Einstein coefficient and oscillator strength of a diatomic band: limits and scaling

1. On the statement itself

The spontaneous emission rate A of a band v′–v″ is the sum over all its lines that leave one upper rotational level. The absorption oscillator strength f is the sum over all its lines that leave one lower level. They are

A = (G/g′) ω³|M|²/(3πε₀ħc³),   f = (G/g″) 2mₑω|M|²/(3ħe²).   (1)

A prime marks the upper state and a double prime the lower. Here ω = 2πcν, with ν the band wavenumber, and M = ⟨v′|Rₑ|v″⟩ is the matrix element of the electronic transition moment Rₑ(r) between normalised vibrational functions of the bond length r. With Λ the magnitude of the axial orbital angular momentum and δ the Kronecker symbol,

G = 2 − δ(0,Λ′+Λ″),   g′ = 2 − δ(0,Λ′),   g″ = 2 − δ(0,Λ″).

The premises are a free molecule in vacuum, electric-dipole coupling to first order, an average over orientations, and singlet Born–Oppenheimer states of definite Λ joined by an allowed transition. Until comment 11, all lines of a band are given the same ν and the same M.

2. On which moment is meant

Let D be the dipole operator in the molecular frame, with z along the axis and spherical components D₀ = D_z and D±₁ = ∓(D_x ± iD_y)/√2. Then Rₑ = ⟨Λ′|D_p|Λ″⟩ with p = Λ′ − Λ″, taken between single components of signed Λ and with phases that make it real.

For a Π–Σ⁺ pair the component Λ = +1 is −(|Π_x⟩ + i|Π_y⟩)/√2. Axial symmetry makes ⟨Π_x|D_x|Σ⟩ and ⟨Π_y|D_y|Σ⟩ equal, so Rₑ = ⟨Π_x|D_x|Σ⟩. The squared moment summed over both Π components is 2Rₑ². That sum already contains G, and using it in place of Rₑ² doubles both A and f.

3. On the powers of ν

The quantity |M|²/(4πε₀) is an energy times a volume. With ħ, c and ω it forms one independent dimensionless group, |M|²ω²/(4πε₀ħc³). First-order coupling makes the rate linear in |M|², so A/ω is this group times a number, and A goes as ω³. For one pair of states the golden rule gives the number 4/3, and the oscillator strength of the pair is defined as 2mₑω|M|²/(3ħe²).

Put ξ = ħω/E_h and d = |M|/(ea₀), with E_h the hartree, a₀ the Bohr radius and α the fine-structure constant. The identities e²/(4πε₀) = E_h a₀, E_h a₀ = αħc and mₑa₀²E_h = ħ² turn (1) into

A = (4/3)α³(E_h/ħ) ξ³d² G/g′,   f = (2/3) ξd² G/g″.

With ν entered as its value in cm⁻¹, these are

A = 2.026 × 10⁻⁶ ν³ (G/g′) d² s⁻¹,   f = 3.038 × 10⁻⁶ ν (G/g″) d².   (2)

The moment and G cancel in the quotient:

A = 0.6670 ν² (g″/g′) f s⁻¹.   (3)

Since αξ = 2πνa₀, the rate also obeys A/ω = (4/3)α(G/g′)(2πν|M|/e)². The rate is therefore small compared with the frequency when the length |M|/e is below the reduced wavelength 1/(2πν).

4. On the factors of two

In the basis of signed Λ, the strength of a line summed over magnetic sublevels is (2J′+1)(2J″+1)W²|M|². Here W is the 3j symbol with upper row J′, 1, J″ and lower row −Λ′, p, Λ″. Orthogonality gives Σ(2J″+1)W² = 1 when J″ is summed, and the same for J′. After division by the 2J+1 sublevels of the initial level, each signed final component that can be reached contributes |M|², whatever J is. The same orthogonality removes cross terms between +Λ and −Λ, so the parity combinations have equal totals.

It remains to count the connected pairs of signed components. A Σ–Σ transition has one. Every other allowed transition has two, which are mirror images of each other. This count is G. The pairs are shared equally among the g′ upper components in emission and among the g″ lower components in absorption, which proves (1).

The Hönl–London factor H is the line strength divided by |M|². Its sum over branches and parity components at fixed J is thus G(2J+1). For ¹Π–¹Σ⁺ one has H = 2(2J′+1)(2J″+1)W², and with J = J′ ≥ 1,

H_R = J + 1,   H_Q = 2J + 1,   H_P = J,   (4)

for J″ = J − 1, J and J + 1. By parity, one component of the upper level emits the Q line and the other emits the P and R lines. Each collects 2J + 1, in agreement with G/g′ = 1, while G/g″ = 2.

An electron bound in an isotropic harmonic well has |M|² = e²ħ/(2mₑω) along each axis. Equation (1) gives it f = 1/3 for Σ–Σ and f = 2/3 for Π–Σ, which add up to the Thomas–Reiche–Kuhn value of 1.

5. On the model and its parameters

The numbers below belong to a model of the CO A–X fourth positive system, taken as a ¹Π state above a ¹Σ⁺ state. The atomic masses are given as 12 and 16 amu, with reduced mass μ. All other parameters are assumed, so the results are the model's and not measured properties of CO.

Both potential curves are parabolas, extended over the whole real line, with the same assumed vibrational wavenumber w = 1800 cm⁻¹. The lower minimum is assumed at r″ = 1.1 Å and the upper at r′ = r″ + Δ, with an assumed Δ = 0.12 Å. The origin band has the assumed wavenumber ν₀ = 65000 cm⁻¹, and the other bands lie at ν = ν₀ + (v′ − v″)w. The moment is linear about the midpoint r_m = r″ + Δ/2:

Rₑ(r) = R₀ + R₁(r − r_m),

with assumed values R₀ = 0.6 ea₀ and R₁ = −1 e.

With Ω = 2πcw, the root-mean-square zero-point displacement is b = √(ħ/(2μΩ)) = 0.0370 Å. Four dimensionless groups describe the model:

displacement, S = Δ²/(4b²) = 2.64;
slope of the moment, κ = R₁b/R₀ = −0.116;
vibrational quantum, w/ν₀ = 0.0277;
vibrational amplitude, ρ = b/r_m = 0.0319.

The combination η = κ√S = R₁Δ/(2R₀) equals −0.189. Setting ν = ν₀ and M = R₀ in (2) gives the scales A₀ = 2.00 × 10⁸ s⁻¹ and f₀ = 0.142.

6. On small and large displacement

In the coordinate y = (r − r_m)/b the upper and lower wells are ħΩ(y ∓ √S)²/4, each measured from its minimum. The ground function of either well is a coherent state of the other, with mean quantum number S. The squared overlap of v = 0 in one well with v = n in the other is therefore the Poisson weight

qₙ = exp(−S) Sⁿ/n!.   (5)

For S ≪ 1, q₀ = 1 − S + O(S²) and q₁ = S − S² + O(S³), and qₙ opens as the power 2n of Δ. The ratio qₙ/qₙ₋₁ = S/n puts the largest overlap at the integer part of S. The weight q₀ loses first place at S = 1, that is at Δ = 2b = 0.0739 Å, and the model lies above this crossover.

For S ≫ 1 put t = (n − S)/√S and hold t fixed. Stirling's formula gives ln qₙ = n − S − n ln(n/S) − ½ ln(2πn) + O(1/n). The first three terms expand to −t²/2 + t³/(6√S), and the logarithm to −½ ln(2πS) − t/(2√S), each up to order 1/S. Hence

qₙ = [exp(−t²/2)/√(2πS)] [1 + (t³ − 3t)/(6√S) + O(1/S)].   (6)

The weights qₙ spread over a number of bands of order √S, with a standard deviation σ = w√S in wavenumber, and the largest of them falls as 1/√S. In the model σ = 2922 cm⁻¹. The largest weight is q₂ = 0.249; the Gaussian alone gives 0.228, and its first correction brings this to 0.254.

7. On taking the moment out of the integral

Subtract the lower vibrational Hamiltonian from the upper. The kinetic energy cancels and leaves hcν₀ − μΩ²Δ(r − r_m). The matrix element of this difference between v′ and v″ is also the difference of the two energies times the overlap. With j = v″ − v′, equating the two forms gives ⟨v′|r − r_m|v″⟩ = (bj/√S)⟨v′|v″⟩, and so

M = R₀⟨v′|v″⟩(1 + κj/√S).   (7)

The Condon limit, in which the moment is constant, is thus controlled by κj/√S and not by κ alone. For |κj| ≪ √S the Condon value of |M|² is multiplied by 1 + 2κj/√S to first order. For |κj| ≫ √S the slope carries the band: |M|² tends to (R₁bj)²⟨v′|v″⟩²/S, with the first correction factor 1 + 2√S/(κj). The crossover is at |j| = √S/|κ|, which is 13.9 in the model. There the bracket in (7) passes through zero on the side where κj < 0 and equals 2 on the other side. Bands with j = 0 are unaffected by the slope.

For the emission band 0→1 and the absorption band 1←0, equations (5) and (7) give

|M|² = R₀² exp(−S)(√S ± κ)²,

with the upper sign for emission. As Δ → 0 both tend to R₁²b², although the overlap vanishes. The ratio of |M|² to its Condon value tends to 1 if κ goes to zero first and diverges if S goes to zero first. The two regimes meet at Δ = 2b|κ| = 0.00860 Å, below the displacement of the model.

Inserting (7) into (2) gives the two progressions that start from v = 0:

A(0→n) = A₀qₙ(1 − nw/ν₀)³(1 + κn/√S)²,
f(n←0) = f₀qₙ(1 + nw/ν₀)(1 − κn/√S)².   (8)

n | qₙ | A(0→n) in s⁻¹ | f(n←0)
0 | 0.0717 | 1.44 × 10⁷ | 0.0102
1 | 0.189 | 3.00 × 10⁷ | 0.0317
2 | 0.249 | 3.08 × 10⁷ | 0.0488
3 | 0.219 | 2.08 × 10⁷ | 0.0497
4 | 0.144 | 1.03 × 10⁷ | 0.0377
5 | 0.0760 | 4.01 × 10⁶ | 0.0227

The two progressions share the same overlaps, yet A peaks at n = 2 and f at n = 3. For the origin band A/ω = 1.17 × 10⁻⁹.

8. On the wavenumber that belongs in a lifetime

The total radiative rate Γ of v′ = 0 into the lower state is the sum of A(0→n) over n < ν₀/w. Define the vertical emission wavenumber ν_em = ν₀ − Sw, taken positive, and the moment at the upper minimum, R′ = R₀(1 + η). With θ = σ/ν_em and β = R₁b/R′, band n has

ν = ν_em(1 − θt),   |M|² = R′²qₙ(1 + βt)².

Take the terms with n > ν₀/w to be small enough that the sum may be extended to infinity, and write ⟨…⟩ for the mean over qₙ. Every cumulant of a Poisson distribution equals S. Thus ⟨t⟩ = 0, ⟨t²⟩ = 1, ⟨t³⟩ = 1/√S, ⟨t⁴⟩ = 3 + 1/S and ⟨t⁵⟩ = (10 + 1/S)/√S. With A_v the rate (2) for ν = ν_em and M = R′,

Γ = A_v⟨(1 − θt)³(1 + βt)²⟩ = A_v(1 + β² − 6βθ + 3θ² + …).   (9)

The omitted terms are of third or higher order in β, θ and θ/√S = w/ν_em. No first-order term appears, because the reference is the vertical transition. Using ν₀ in place of ν_em multiplies A_v by (1 − Sw/ν₀)⁻³. This factor reaches 2 at S = (1 − 1/∛2)ν₀/w = 7.45, and in the model it is 1.26.

The model has ν_em = 60255 cm⁻¹, θ = 0.0485 and β = −0.144. The vertical rate is A_v = 1.050 × 10⁸ s⁻¹, and the second-order terms raise it to 1.122 × 10⁸ s⁻¹. The direct sum of (8) up to n = 36 gives Γ = 1.120 × 10⁸ s⁻¹ and agrees with the full mean in (9) to one part in 10⁹. With no other decay channel the lifetime is 8.93 ns.

The large regimes of β and θ follow separately. For θ → 0 at fixed S, Γ is proportional to R′² + R₁²b², so above the crossover |β| = 1 the zero-point motion supplies more of the rate than the moment at the minimum. For |β| ≫ 1 the relative correction to R₁²b² is 1/β².

For large θ the cutoff has to be kept. Take R₁ = 0 and S ≫ 1, so that t is a standard normal variable. The mean of (ν_em − σt)³ restricted to t < 1/θ is then

σ³[√(2/π) + 3/(2θ) + O(1/θ²)].

The rate stays finite as ν_em → 0, and the spread σ replaces ν_em as its scale. The small-θ term 3θ² equals the leading term at θ = 1/√3, which marks the crossover. The model lies on the small side for both β and θ.

9. On converting a total oscillator strength into a rate

For absorption from v″ = 0 define ν_ab = ν₀ + Sw, R″ = R₀(1 − η), θₐ = σ/ν_ab and βₐ = R₁b/R″. Let f_v be the oscillator strength (2) for ν = ν_ab and M = R″. This sum has no cutoff, and the moments of t give it in closed form:

F = f_v⟨(1 + θₐt)(1 − βₐt)²⟩ = f_v(1 + βₐ² − 2βₐθₐ + βₐ²w/ν_ab).   (10)

For a constant moment F = f_v at every S. In the model f_v = 0.216 and F = 0.220.

Equation (3) connects A and f of the same band, whereas the sums Γ and F have just the origin band in common. Applying (3) to F at the wavenumber ν₀ yields the rate A₀F/f₀. With s = Sw/ν₀ and the vertical values for both sums, the ratio of Γ to that rate is

(1 − s)³(1 + η)²/[(1 + s)(1 − η)²].

Its logarithm is 4(η − s) − s² up to third-order terms. The conversion therefore holds for the vertical values when 4s and 4|η| are both small compared with 1. By (9) and (10) it holds for the sums when |β|, |βₐ|, θ and w/ν_em are small as well. In the model s = 0.0730, and the ratio is 0.345 from the vertical values and 0.362 from the full sums.

The converted rate A₀F/f₀ and the true sum Γ start together near A₀ and move apart as the displacement grows, as the figure shows for varying Δ with μ, w = 1800 cm⁻¹, ν₀ = 65000 cm⁻¹, R₀ = 0.6 ea₀ and R₁ = −1 e held fixed. The vertical wavenumber and moment both rise with Δ in absorption, and both fall in emission. The vertical rate A_v stays much closer to Γ, slipping below it as |β| and θ grow, and the second-order terms of (9) make up nearly all of that difference.

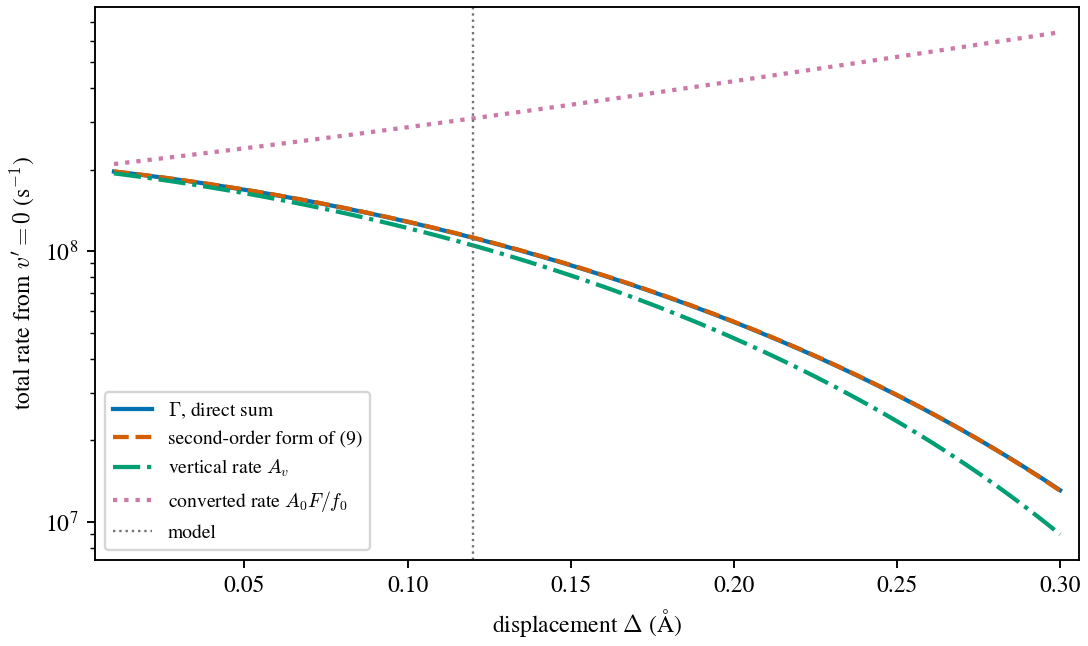

10. On the reduced mass

Hold the potential curves and Rₑ(r) fixed and vary μ. Then w goes as μ^(−1/2), b as μ^(−1/4) and S as μ^(1/2). The product Sw and the group η do not change, and neither does ν₀, because the two zero-point energies cancel. Consequently A_v and f_v are independent of mass, while β and θ go as μ^(−1/4).

The sums approach their vertical values with corrections of order μ^(−1/2). The origin band, A(0→0) = A₀ exp(−S), instead falls exponentially in √μ. The logarithmic slopes are

d ln A(0→0)/d ln μ = −S/2,
d ln Γ/d ln μ = −(β² − 6βθ + 3θ²)/2,

the second to leading order. In the model they are −1.32 and −0.035. Raising the lighter mass from 12 to 13 amu and repeating the sum (8) lowers A(0→0) by 5.8 per cent and Γ by 0.13 per cent. The change of mass mainly redistributes the rate among the bands.

11. On the independence of J

First keep M fixed and give each line its own wavenumber. Use rigid-rotor terms with B = ħ/(4πcμr²) at each minimum, count any J-independent term in ν, and write X = J(J+1) for the upper level. The Q line lies at ν_Q = ν + (B′ − B″)X, the R line at ν_Q + 2B″J, and the P line at ν_Q − 2B″(J+1). Weighting the cubes with (4) gives the rates of the two parity components:

A_Q = A(ν_Q/ν)³,
A_PR = A_Q[1 + 12X(B″/ν_Q)² − 8X(B″/ν_Q)³].   (11)

The term linear in B″/ν_Q is absent because the weighted shifts of P and R cancel. In the model B′ = 1.65 cm⁻¹ and B″ = 2.03 cm⁻¹, and at J = 20 the two rates of the origin band differ by the fraction 4.9 × 10⁻⁶. To first order in the rotational constants both rates carry the factor 1 + c₁X, with c₁ = 3(B′ − B″)/ν.

Now let M respond to rotation. The centrifugal energy is ħΩρ²X/(1 + ρy)², and for ρ|y| ≪ 1 we keep it to second order, as ħΩρ²X(1 − 2ρy + 3ρ²y²). For the Q line J″ = J′, so the same parabola is added to both wells. This multiplies their curvature by 1 + γ, where γ = 12ρ⁴X. It divides their separation by 1 + γ and moves their midpoint to y = 4ρ³X/(1 + γ). Since S is proportional to the squared separation times the square root of the curvature, it becomes S(1 + γ)^(−3/2).

By (5) and (7), |M|² of the origin band is exp(−S) times the squared moment at the midpoint. For the Q line, to first order in X, it therefore gains the factor 1 + c₂X, with

c₂ = 18Sρ⁴ + 8κρ³.   (12)

For the Q line of the model's origin band c₁ = −1.75 × 10⁻⁵ and c₂ = 1.88 × 10⁻⁵. They have opposite signs and their magnitudes lie within a factor of two, so the change of ν³ and the change of M have to be kept together. Taken separately, they reach 1 per cent near J = 23 and J = 23. The Q-line rate of the origin band is independent of J, as (1) states, in the range where γ, Sγ, |κ|ρ³X and |c₁|X are all small compared with 1.